Absolute deformation potential of a silicon valence band edge in a strain gradient

PROBLEM

An undoped silicon slab at 300 K is strained along x, a [100] axis. The displacement u(x) is along x and there is no lateral strain, so the strain is s = du/dx, positive in tension. Between two planes inside the slab, a distance L apart, s grows linearly with x. The slab carries no free charge and stands in no external field (open circuit).

Given:
• distance L = 200 nm
• strain s₁ = 0.1 % at x = 0 and s₂ = 0.5 % at x = L
• static dielectric constant εr = 11.7 (compiled value, Ioffe Institute)

Assumed parameters of the model:
• longitudinal flexoelectric coefficient μ = -1.1 × 10⁻⁹ C/m, referred to the mean electrostatic potential
• relative deformation potential of the valence edge, Ξv = −8.5 eV
• relative deformation potential of a conduction branch c, Ξc = −10 eV

Both relative deformation potentials are slopes dE/ds of the level measured from the mean electrostatic energy −qV, where q > 0 is the elementary charge. The valence edge v is assumed to be the same branch at both planes.

Find:
(a) the mean field and the potential difference between the planes;
(b) the absolute deformation potential of the valence edge and its energy difference between the planes;
(c) the flexoelectric coefficient and the absolute deformation potential when "zero field" means that branch c is flat.

SOLUTION

Premises. Terms of first order in strain are kept. The strain varies slowly on the scale of the lattice, so each level follows −qV plus a term set by the local strain.

(a) Field and potential

The polarisation has a dielectric and a flexoelectric part:

P = ε₀(εr − 1)E + μ ds/dx

The displacement field is therefore

D = ε₀E + P = ε₀εrE + μ ds/dx

Without free charge D is uniform, and without an external field it is zero. Hence

E = −(μ/ε₀εr) ds/dx

With E = −dV/dx, integration gives

V(x) = μ s(x)/(ε₀εr) + constant

The numbers are:

ds/dx = (s₂ − s₁)/L = 2.00 × 10⁴ 1/m
ε₀εr = 1.036 × 10⁻¹⁰ C/(V m)
μ/(ε₀εr) = -10.62 V
E = 2.12 × 10⁵ V/m
V(L) − V(0) = −0.04247 V

(b) Valence band edge

On one energy scale for the whole slab, the edge lies at

Ev(x) = −qV(x) + Ξv s(x) + constant

Inserting V(x) gives Ev(x) = Ξabs s(x) + constant, with

Ξabs = Ξv − qμ/(ε₀εr)

The second term is −q × (-10.62 V) = 10.62 eV, so

Ξabs = -8.50 eV + 10.62 eV = 2.12 eV

The energy difference between the planes is

Ev(L) − Ev(0) = Ξabs(s₂ − s₁) = 8.47 meV

The valence edge rises towards the more strained plane. The electrostatic part alone contributes 42.47 meV, and the relative part contributes -34.00 meV.

How do the two parts combine into the valence edge between the planes? The figure shows each part and their sum against x, all measured from their values at x = 0, for a strain that grows from 0.1 % to 0.5 % and μ = −1.1 × 10⁻⁹ C/m. The electrostatic part rises and the relative part falls, so they largely cancel and the edge keeps only a small upward slope.

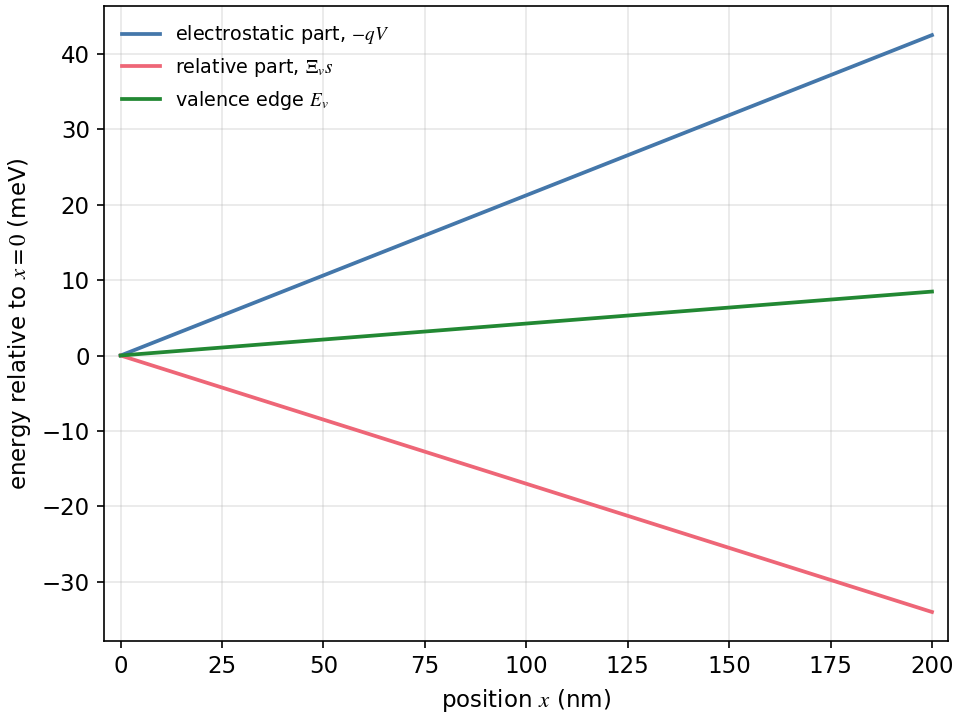

(c) Another definition of zero field

Let branch c define the potential, through −qVc = Ec + constant. Since Ec = −qV + Ξc s + constant,

Vc = V − (Ξc/q)s + constant

The corresponding field is Ec-field = −dVc/dx = E + (Ξc/q) ds/dx. Substituting E into the expression for D gives

D = ε₀εr(Ec-field) + [μ − ε₀εrΞc/q] ds/dx

The displacement field is unchanged, but the flexoelectric coefficient is now

μc = μ − ε₀εrΞc/q = −6.41 × 10⁻¹¹ C/m

The valence edge must now be measured from branch c, so its relative deformation potential becomes Ξv − Ξc = 1.50 eV. The absolute value follows as

Ξabs = (Ξv − Ξc) − qμc/(ε₀εr)
= 1.50 eV + 0.62 eV
= 2.12 eV

This agrees with (b). Algebraically, −qμc/(ε₀εr) contains +Ξc, which cancels the −Ξc in the relative term. The same cancellation holds for any reference level whose energy is linear in s.

If the valence edge itself is the reference, its relative deformation potential is zero and the coefficient is

μv = μ − ε₀εrΞv/q = −ε₀εrΞabs/q = −2.19 × 10⁻¹⁰ C/m

Summary for the model slab:

Reference level | μ (C/m) | relative Ξ of valence edge (eV) | Ξabs (eV)
mean potential | -1.1 × 10⁻⁹ | -8.50 | 2.12
branch c | −6.41 × 10⁻¹¹ | 1.50 | 2.12
valence edge | −2.19 × 10⁻¹⁰ | 0 | 2.12

Check on mixed references

Combining μc with Ξv, which belong to different references, would give

Ξv − qμc/(ε₀εr) = Ξabs + Ξc = -7.88 eV

The error equals Ξc, and here it reverses the sign of the predicted band-edge slope. A flexoelectric coefficient and a relative deformation potential can therefore be combined in this formula when both refer to the same level.